# Smoothing dipole and face anisotropy: two derivations

## Model and conventions

I want the work-function change caused by electrons that refuse to follow the corrugation of a crystal face. I use SI units, $e>0$, and $z$ pointing out of the metal. The work function $W$ is the electron energy at rest just outside the face minus the Fermi level.

The positive background has uniform density $n$ and fills $z<\zeta(x,y)$. The profile $\zeta$ is bounded and laterally periodic, with $\langle\zeta\rangle=0$; angle brackets on functions of $x,y$ are lateral averages. I compare two electron distributions of the same density $n$:

- **Unsmoothed:** electrons fill $z<\zeta(x,y)$. The charge density vanishes everywhere, so the face carries no potential step.
- **Smoothed:** electrons fill $z<0$. Neutrality puts the flat edge at the mean height.

I hold the Fermi level fixed relative to the electrostatic potential deep inside. Then $\Delta W=W_{\rm smoothed}-W_{\rm unsmoothed}$ is purely the electrostatic step. The claim to derive is

$$\Delta W=-\frac{ne^2\langle\zeta^2\rangle}{2\varepsilon_0}.$$

## Derivation 1: Poisson's equation across one face

In the smoothed state the charge density is

$$\rho=en\left[\theta(\zeta-z)-\theta(-z)\right].$$

Let $\bar\rho(z)$ and $\bar\phi(z)$ be the lateral averages of charge density and potential. The lateral derivatives in Poisson's equation average to zero over a period, which leaves

$$\bar\phi''=-\bar\rho/\varepsilon_0 .$$

The field vanishes deep inside. I integrate twice, up to a height $Z$ above the charged zone:

$$\bar\phi(Z)-\bar\phi(-\infty)=-\frac1{\varepsilon_0}\int_{-\infty}^{Z}\!dz\int_{-\infty}^{z}\!\bar\rho(z')\,dz'
=-\frac1{\varepsilon_0}\int_{-\infty}^{Z}(Z-z')\bar\rho(z')\,dz' .$$

The term with $Z$ drops out, because $\int\bar\rho\,dz=en\langle\zeta\rangle=0$. So

$$\phi_{\rm out}-\phi_{\rm in}=\frac{p}{\varepsilon_0},\qquad p=\int z\bar\rho\,dz .$$

Now I do the first moment column by column. Where $\zeta>0$, bare background of charge density $+en$ occupies $0<z<\zeta$ and contributes $en\zeta^2/2$. Where $\zeta<0$, bare electrons of charge density $-en$ occupy $\zeta<z<0$ and contribute

$$-en\int_\zeta^0 z\,dz=+\frac{en\zeta^2}{2}.$$

Crests and valleys therefore add:

$$p=\frac{ne\langle\zeta^2\rangle}{2}.$$

The dipole points outward and the potential is higher outside. An electron has energy $-e\phi$, so its level outside drops by $ep/\varepsilon_0$ relative to the interior. This gives

$$\Delta W=-\frac{ep}{\varepsilon_0}=-\frac{ne^2\langle\zeta^2\rangle}{2\varepsilon_0}.$$

The lateral Fourier components of the potential decay away from the charged zone, so the averaged step is also the step between a point far outside and a point deep inside.

**Triangular profile.** For straight flanks with peak-to-valley height $h$, the height $\zeta$ is uniformly distributed between $-h/2$ and $h/2$. Then $\langle\zeta^2\rangle=h^2/12$ and

$$\Delta W=-\frac{ne^2h^2}{24\varepsilon_0}.$$

## Derivation 2: mean potential of a whole slab

This time I never integrate the field through a face. I take a slab whose mean edges lie at $z=\pm L/2$. Its upper profile is $\zeta$ and its lower profile is the inverted copy, so the slab has inversion symmetry. The electrons fill $|z|<L/2$.

The slab is neutral, so the averaged field vanishes outside. By symmetry $\bar\phi$ has the same value on both sides, and I set it to zero. Integrating by parts twice, with no boundary terms,

$$\int\bar\phi\,dz=\int\bar\phi''\,\frac{z^2}{2}\,dz=-\frac1{2\varepsilon_0}\int z^2\bar\rho\,dz .$$

**Left side.** Each face is neutral by itself, so $\bar\phi$ has a plateau $\phi_{\rm in}$ between the two charged zones. Hence the left side is $\phi_{\rm in}L+C$, where $C$ comes from the edge zones and does not depend on $L$.

**Right side.** The upper edge contributes

$$en\left\langle\int_{L/2}^{L/2+\zeta}z^2dz\right\rangle
=en\left[\frac{L}{2}\langle\zeta^2\rangle+\frac13\langle\zeta^3\rangle\right],$$

where the term in $\langle\zeta\rangle$ has vanished. The lower edge contributes the same amount, so

$$\int z^2\bar\rho\,dz=en\left[L\langle\zeta^2\rangle+\tfrac23\langle\zeta^3\rangle\right].$$

I divide by $L$ and let $L\to\infty$:

$$\phi_{\rm in}=-\frac{en\langle\zeta^2\rangle}{2\varepsilon_0}.$$

The electron level outside, relative to the interior, changes by $-e(0-\phi_{\rm in})=e\phi_{\rm in}$. So $\Delta W=e\phi_{\rm in}$, which is again the claimed result.

## Wigner-Seitz faces: the second moment without the profile

For the three faces I use a model body-centred cubic metal as the stand-in for tungsten. The background is the union of the Wigner-Seitz cells of all atoms on or below the top layer. Let $d$ be the layer spacing.

**The edge is single-valued.** A point $\mathbf r$ belongs to the kept region if the smallest $R^2-2\mathbf r\cdot\mathbf R$ over kept sites is below the smallest over removed sites. As $z$ rises, the first minus the second increases, because every removed site lies higher than every kept one. A vertical line therefore leaves the kept region once.

**The mean is zero.** Inversion through the midpoint between a top-layer site and a site of the first removed layer exchanges kept and removed cells. So $\zeta$, measured from the plane midway between these layers, has a distribution symmetric about zero.

Now I evaluate the second moment in Derivation 2 again, for $N$ layers with $L=Nd$, but by counting cells. Let the layer centres be $z_j$, and let $s^2$ be the mean square of $z$ within one cell, measured from its centre. Background and electrons give, per unit area,

$$en\sum_j d\,(z_j^2+s^2)-en\sum_j d\left(z_j^2+\frac{d^2}{12}\right)=enL\left(s^2-\frac{d^2}{12}\right).$$

The second sum treats the flat electron slab as $N$ flat layers of thickness $d$. Comparing with the edge evaluation, where $\langle\zeta^3\rangle=0$ by symmetry,

$$\langle\zeta^2\rangle=s^2-\frac{d^2}{12}.$$

Cubic symmetry makes $s^2$ the same for every direction of the face normal. With cube edge $a$, the cell is $|x|,|y|,|z|\le a/2$ together with $|x|+|y|+|z|\le 3a/4$, and its volume is $a^3/2$. In units of $a$, the part of a section at height $x\geq0$ with $y,z\ge0$ has area

$$A(x)=\tfrac12\left(\tfrac34-x\right)^2-\left(\tfrac14-x\right)^2\theta\!\left(\tfrac14-x\right).$$

Eight octants and division by the volume give

$$s^2=16a^2\int_0^{1/2}x^2A(x)\,dx=\frac{19}{384}a^2 .$$

The spacings are $d_{110}=a/\sqrt2$, $d_{100}=a/2$ and $d_{111}=a/(2\sqrt3)$.

### Direct check on the profiles

I also integrate the profiles themselves, with lengths in units of $a$.

- **(100):** let $X,Y$ be the absolute lateral distances from a top atom along the cube axes, each at most $1/2$. The top cell gives $\min(1/4,\,1/2-X-Y)$, and the second-layer cells have flat tops at $-1/4$. So $\zeta$ is $1/2-X-Y$ clipped to the interval from $-1/4$ to $1/4$.
- **(110):** let $X$ be the absolute distance along $[001]$ and $Y$ be $\sqrt2$ times that along $[1\bar10]$. The upper faces of the top cell give $\zeta=\min(1/4-X,\,1/2-Y)/\sqrt2$ over $X\le1/2$, $X+Y\le3/4$. These outlines fill the whole area per atom.
- **(111):** at height $z=\tau d$ with $0<\tau<1$, the section cuts top-layer cells alone. Projected along a cube axis, it is a right triangle with legs $S=1-\tau/4$ minus three corners of area $1/32$ each. The area per atom projects to 1, so the covered fraction is $P=S^2/2-3/32$. By symmetry $\langle\zeta^2\rangle=4d^2\int_0^1\tau P\,d\tau$.

All three integrals reproduce $s^2-d^2/12$.

## Numbers for the model metal

I assume a cube edge of 0.32 nm and 1 smoothed electron per atom. Then $n=2q/a^3$, with $q$ the number of these electrons per atom, is 61.0 nm$^{-3}$. These are model parameters, so the energies below belong to the model.

The cell vertices are the permutations of $(0,\pm a/4,\pm a/2)$. If $H$ is the largest vertex height above the cell centre, the peak lies at $H-d/2$ and, by inversion, the valley at the opposite height. So $h=2H-d$. The last column uses the triangular formula with that same $h$.

| Face | $d$ (nm) | $\langle\zeta^2\rangle/a^2$ | $h$ (nm) | $\Delta W$ (eV) | triangular (eV) |
|---|---:|---:|---:|---:|---:|
| (110) | 0.226 | 0.00781 | 0.113 | −0.442 | −0.589 |
| (100) | 0.160 | 0.0286 | 0.160 | −1.62 | −1.18 |
| (111) | 0.0924 | 0.0425 | 0.185 | −2.41 | −1.57 |

At equal $h$, the triangular formula overstates the lowering on (110) and understates it on (100) and (111). The cell profiles are not triangular, and their mean square is what enters.

The unsmoothed state has no step on any face, so its $W$ is common to all three. For two faces 1 and 2 the term $s^2$ cancels:

$$W_1-W_2=\frac{ne^2}{24\varepsilon_0}\left(d_1^2-d_2^2\right).$$

In this fully smoothed model, the face with the wider layer spacing has the higher work function. The order is $W_{110}>W_{100}>W_{111}$, and the difference between (110) and (111) is 1.96 eV.

Inserting $\langle\zeta^2\rangle=s^2-d^2/12$ into the formula for $\Delta W$ leaves $d$ as the only quantity that differs between the faces. The figure plots this $\Delta W$ against $d$ for the assumed cube edge of 0.32 nm and 1 smoothed electron per atom; the markers are the three faces, and the curve continues the formula between their spacings. The lowering shrinks as the spacing grows, from (111) through (100) to (110).

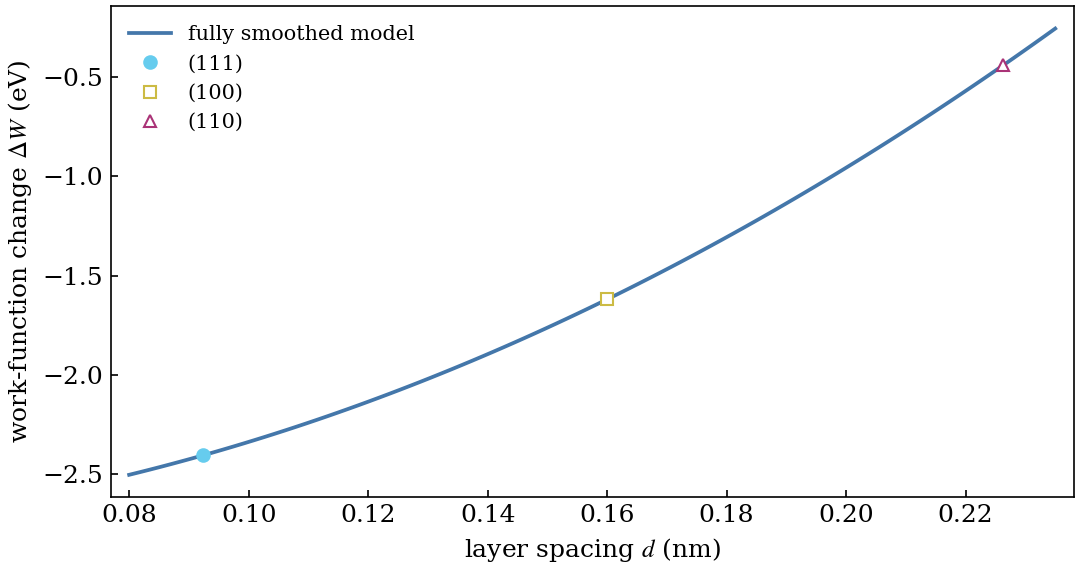

## Why full smoothing bounds the lowering

Let the electrons now have any laterally periodic density $n_e(\mathbf r)$ with $0\le n_e\le n$, equal to $n$ deep inside and zero far outside, with the face still neutral. Relative to the flat edge, the electrons' first moment changes by

$$\left\langle\int z\left[n_e-n\,\theta(-z)\right]dz\right\rangle\ge0 .$$

The bracket is nonpositive for $z<0$ and nonnegative for $z>0$, so the integrand is nowhere negative. Moving electrons away from the flat filling can thus only reduce the outward dipole or leave it unchanged:

$$p\le\frac{ne\langle\zeta^2\rangle}{2},\qquad \Delta W\ge-\frac{ne^2\langle\zeta^2\rangle}{2\varepsilon_0}.$$

For example, an electron edge at $\lambda\zeta$ with $0\le\lambda\le1$ gives the fraction $1-\lambda^2$ of the full lowering. The bound rests on $n_e\le n$; this proof does not cover electrons that pile up above the background density.

## What each route assumes

**Both routes** take a uniform background with a sharp, laterally periodic edge of zero mean, a flat sharp electron edge, and a Fermi level fixed relative to the interior potential.

**Derivation 1** needs one neutral face and a vanishing field deep inside. It uses no second face and no symmetry of the profile or lattice.

**Derivation 2** needs a second face that is the inverted copy of the first, and the limit of a thick slab. It replaces the field integration through the face by a second moment of the whole charge.

**The cell count** further needs one atom per primitive cell, so that all cells are equal and inversion-symmetric. Cubic symmetry then makes $s^2$ independent of the face, and this leaves the layer spacing as the sole source of anisotropy in the fully smoothed model.